## Appendix: Mattis–Bardeen conductivity at zero temperature from a two-orbital model

### Conventions and general statement

Fields vary as $e^{-i\omega t}$ with $\omega>0$, and $\sigma=\sigma_1+i\sigma_2$. The temperature is zero, $\Delta>0$ is the gap parameter, and $q=\hbar\omega/2\Delta$. The complete elliptic integrals $\mathrm K(k)$ and $\mathrm E(k)$ take the modulus $k$ as argument. With $\sigma_n$ the normal-state conductivity, the general statement is

$$\frac{\sigma_1}{\sigma_n}=\Big(1+\frac{2\Delta}{\hbar\omega}\Big)\mathrm E(k)-\frac{4\Delta}{\hbar\omega}\mathrm K(k)\quad(\hbar\omega>2\Delta),\qquad \sigma_1=0\quad(\hbar\omega<2\Delta),$$

$$\frac{\sigma_2}{\sigma_n}=\frac12\Big(1+\frac{2\Delta}{\hbar\omega}\Big)\mathrm E(k')-\frac12\Big(1-\frac{2\Delta}{\hbar\omega}\Big)\mathrm K(k'),$$

$$k=\frac{|\hbar\omega-2\Delta|}{\hbar\omega+2\Delta},\qquad k'^2=1-k^2 .$$

### The two-orbital model

Take two real orbitals with energies $\xi_1,\xi_2$ measured from the chemical potential:

$$H=\sum_{j=1,2}\Big[\xi_j\sum_s c^\dagger_{js}c_{js}-\Delta\,(c^\dagger_{j\uparrow}c^\dagger_{j\downarrow}+\text{h.c.})\Big],\qquad J=i j_0\sum_s(c_{1s}^\dagger c_{2s}-c_{2s}^\dagger c_{1s}).$$

A vector potential $A$ adds $-AJ+\tfrac12DA^2$, while $\Delta$ is held real and fixed. In the spinors $\Psi_j=(c_{j\uparrow},c^\dagger_{j\downarrow})^T$, orbital $j$ has the matrix $h_j=\xi_j\tau_3-\Delta\tau_1$ with eigenvalues $\pm\varepsilon_j$, $\varepsilon_j=\sqrt{\xi_j^2+\Delta^2}$. The current is $J=ij_0(\Psi_1^\dagger\Psi_2-\Psi_2^\dagger\Psi_1)$.

The ground state fills both negative levels. $J$ lifts a spinor particle from the negative level of one orbital to the positive level of the other. There are two such transitions, both with energy $S=\varepsilon_1+\varepsilon_2$. The squared overlap in each is $\tfrac12[1-(\xi_1\xi_2+\Delta^2)/\varepsilon_1\varepsilon_2]$, so the total weight is

$$W=j_0^2\Big(1-\frac{\xi_1\xi_2+\Delta^2}{\varepsilon_1\varepsilon_2}\Big).$$

Linear response then gives

$$\sigma=\frac{i}{\omega}\,[D-P(\omega)],\qquad P(\omega)=W\Big[\frac1{S-\hbar\omega-i0}+\frac1{S+\hbar\omega+i0}\Big].$$

Absorption occurs at $\hbar\omega=S\ge2\Delta$. At $\xi_1=\xi_2=0$, where $S=2\Delta$, the weight $W$ vanishes.

For the symmetric pair $\xi_2=-\xi_1=\xi_0>0$, the mean particle number is 2 with or without $\Delta$. Let $D$ depend on this number alone, and let the normal state carry no static current. Then $D=P_n(0)=2j_0^2/\xi_0$. With $\varepsilon=\sqrt{\xi_0^2+\Delta^2}$,

$$W=\frac{2j_0^2\xi_0^2}{\varepsilon^2},\qquad \frac{D-P(0)}{D}=1-\frac{\xi_0^3}{\varepsilon^3}>0 .$$

Hence $\sigma_2$ grows as $1/\omega$ at low frequency, with a coefficient that vanishes for $\Delta=0$.

**Numbers.** For a model boron-doped diamond film with given $T_c=$ 6 K, the gap is assumed to follow the weak-coupling BCS relation $\Delta=\pi e^{-\gamma}k_BT_c$, where $\gamma$ is Euler's constant. This gives $\Delta=$ 0.912 meV. With an assumed $\xi_0=$ 1 meV, the pair absorbs at 2.71 meV with $W/j_0^2=$ 1.09, against 2 in the normal state. The static fraction $[D-P(0)]/D$ is 0.597.

### Sum over pairs

The dirty or extreme anomalous limit enters through one premise: $j_0^2$ is the same for all contributing pairs, and the orbital energies have constant density. The sum over pairs is $g\int d\xi\int d\xi'$ over both signs, with $\varepsilon,\varepsilon'$ the corresponding quasiparticle energies. The total $D$ equals the total $P_n(0)$.

In the normal state the two energies must have opposite signs. The summed weight at $\hbar\omega$ is $4gj_0^2\hbar\omega$, so $\sigma_n=4\pi\hbar gj_0^2$. Its imaginary part vanishes because the principal value of $\int_0^\infty dS/(S^2-\hbar^2\omega^2)$ is zero.

**Real part.** The term odd in $\xi$ cancels, leaving

$$\frac{\sigma_1}{\sigma_n}=\frac1{4\hbar\omega}\iint d\xi\,d\xi'\Big(1-\frac{\Delta^2}{\varepsilon\varepsilon'}\Big)\delta(\hbar\omega-\varepsilon-\varepsilon').$$

Set $\xi=\Delta\sinh(s+d)$ and $\xi'=\Delta\sinh(s-d)$. Then $\varepsilon+\varepsilon'=2\Delta\cosh s\cosh d$ and $\varepsilon\varepsilon'-\Delta^2=\Delta^2(\sinh^2s+\sinh^2d)$. The two squares contribute equally. Integration over $d$, with $x=\cosh s$, gives for $q>1$

$$q\,\frac{\sigma_1}{\sigma_n}=\int_1^q\sqrt{\frac{x^2-1}{q^2-x^2}}\,dx .$$

For $q<1$ the result is zero. The substitution $x^2=q^2-(q^2-1)\sin^2\varphi$ yields

$$\frac{\sigma_1}{\sigma_n}=\mathrm E(\kappa)-\frac{\mathrm K(\kappa)}{q^2},\qquad \kappa^2=1-\frac1{q^2}.$$

**Static part.** Summing $D-P(0)$ gives $8gj_0^2\,\mathcal I$ with

$$\mathcal I=\int_0^\infty\!\!\int_0^\infty d\xi\,d\xi'\Big[\frac1{\xi+\xi'}-\frac1{\varepsilon+\varepsilon'}+\frac{\Delta^2}{\varepsilon\varepsilon'(\varepsilon+\varepsilon')}\Big].$$

Let $B=\iint\Delta\,d\xi\,d\xi'/[\varepsilon\varepsilon'(\varepsilon+\varepsilon')]$ over the same quadrant. The variables $s,d$ give $B=\pi^2/4$, independent of $\Delta$. The last term of $\mathcal I$ is $\Delta B$. The first two terms together vanish at $\Delta=0$ and have the derivative $B$ with respect to $\Delta$, so they also give $\Delta B$. Thus $\mathcal I=\pi^2\Delta/2$, and

$$\frac{\sigma_2}{\sigma_n}\to\frac{\pi\Delta}{\hbar\omega}\qquad(\omega\to0).$$

**Imaginary part at any frequency.** Splitting $P(\omega)$ into $P(0)$ and the remainder gives, with $\mathcal P$ the principal value,

$$q\,\frac{\sigma_2(q)}{\sigma_n}=\frac\pi2-\frac{2q^2}{\pi}\,\mathcal P\!\!\int_1^\infty\frac{\sigma_1(x)/\sigma_n}{x^2-q^2}\,dx .$$

Insert the integral for $\sigma_1$, with inner variable $y$, and integrate over $u=\sqrt{x^2-y^2}$ first:

$$\mathcal P\!\!\int_0^\infty\!\frac{du}{(u^2+y^2)(u^2+y^2-q^2)}=\frac{\pi}{2q^2}\Big[\frac{\theta(y-q)}{\sqrt{y^2-q^2}}-\frac1y\Big].$$

Since $\int_1^Y\sqrt{y^2-1}\,dy/y$ approaches $Y-\pi/2$ for large $Y$,

$$q\,\frac{\sigma_2}{\sigma_n}=\lim_{Y\to\infty}\Big[Y-\int_{\max(1,q)}^{Y}\sqrt{\frac{y^2-1}{y^2-q^2}}\,dy\Big].$$

Put $y=1/t$ for $q<1$ and $y=q/t$ for $q>1$. With $r=q$ or $r=1/q$ respectively, the derivative of $R/t$, where $R=\sqrt{(1-t^2)(1-r^2t^2)}$, has the two forms

$$\frac{d}{dt}\frac Rt=-\frac1{t^2}\sqrt{\frac{1-t^2}{1-r^2t^2}}-\sqrt{\frac{1-r^2t^2}{1-t^2}}
=-\frac1{t^2}\sqrt{\frac{1-r^2t^2}{1-t^2}}-r^2\sqrt{\frac{1-t^2}{1-r^2t^2}} .$$

The first form serves $q<1$, the second $q>1$. The boundary term cancels $Y$, and

$$\frac{\sigma_2}{\sigma_n}=\frac{\mathrm E(q)}{q}\quad(q<1),\qquad
\frac{\sigma_2}{\sigma_n}=\mathrm E\Big(\frac1q\Big)-\Big(1-\frac1{q^2}\Big)\mathrm K\Big(\frac1q\Big)\quad(q>1).$$

### Comparison with the general statement

Landen's transformation, for $0<r<1$ and $\ell=2\sqrt r/(1+r)$, reads

$$\mathrm K(\ell)=(1+r)\,\mathrm K(r),\qquad (1+r)\,\mathrm E(\ell)=2\,\mathrm E(r)-(1-r^2)\,\mathrm K(r).$$

With $r=k=(q-1)/(q+1)$ one has $\ell=\kappa$, and the result for $\sigma_1$ becomes the general one. With $r=q$ or $r=1/q$ one has $\ell=k'$, and both branches of $\sigma_2$ become the single general formula.

For the model film, the absorption edge $2\Delta$ lies at 1.82 meV. The pair sum gives, at given photon energies:

| $\hbar\omega$ (meV) | $\hbar\omega/2\Delta$ | $\sigma_1/\sigma_n$ | $\sigma_2/\sigma_n$ | $\pi\Delta/\hbar\omega$ |
|---|---|---|---|---|
| 0.2 | 0.110 | 0 | 14.3 | 14.3 |
| 1 | 0.548 | 0 | 2.64 | 2.87 |
| 2.5 | 1.37 | 0.394 | 0.454 | 1.15 |
| 5 | 2.74 | 0.805 | 0.106 | 0.573 |

The symmetric pair has a single absorption line at $2\varepsilon$ and, at $\Delta>0$, an inductive term proportional to $1/\omega$. The sum over pairs gives the continuum above $2\Delta$ and the low-frequency limit $\pi\Delta/\hbar\omega$ of $\sigma_2/\sigma_n$.

The sum over pairs gives the plotted $\sigma_1/\sigma_n$ and $\sigma_2/\sigma_n$ as functions of photon energy, here for the model film with $T_c=$ 6 K at zero temperature, together with the limit $\pi\Delta/\hbar\omega$. The real part is zero up to the edge at $2\Delta=$ 1.82 meV and rises continuously above it. The imaginary part stays close to $\pi\Delta/\hbar\omega$ at the lowest energies shown and drops well below it above the edge.

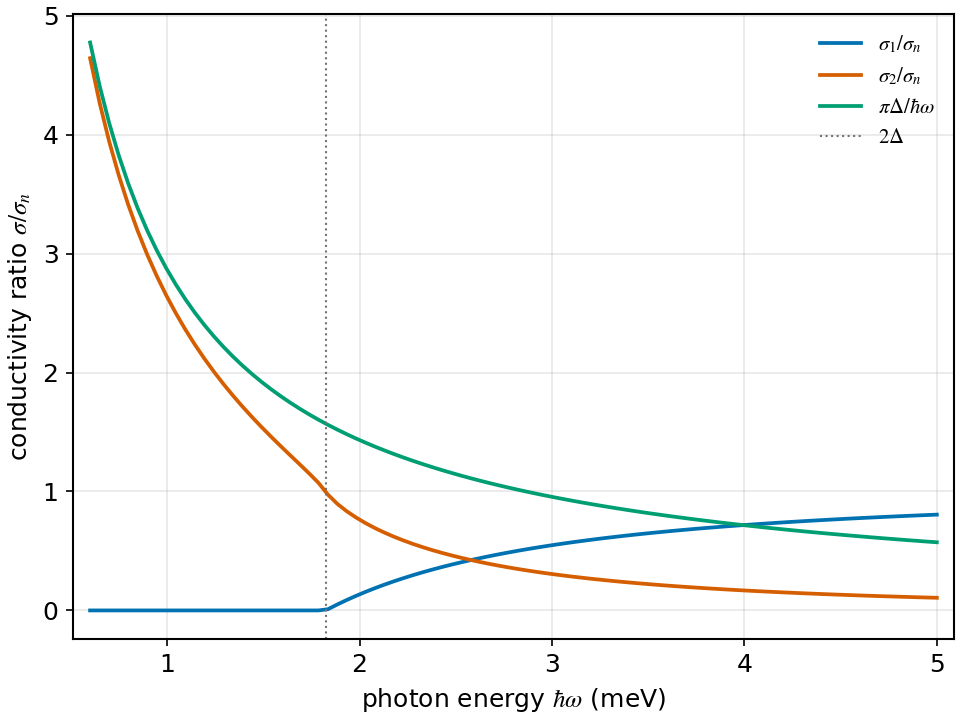

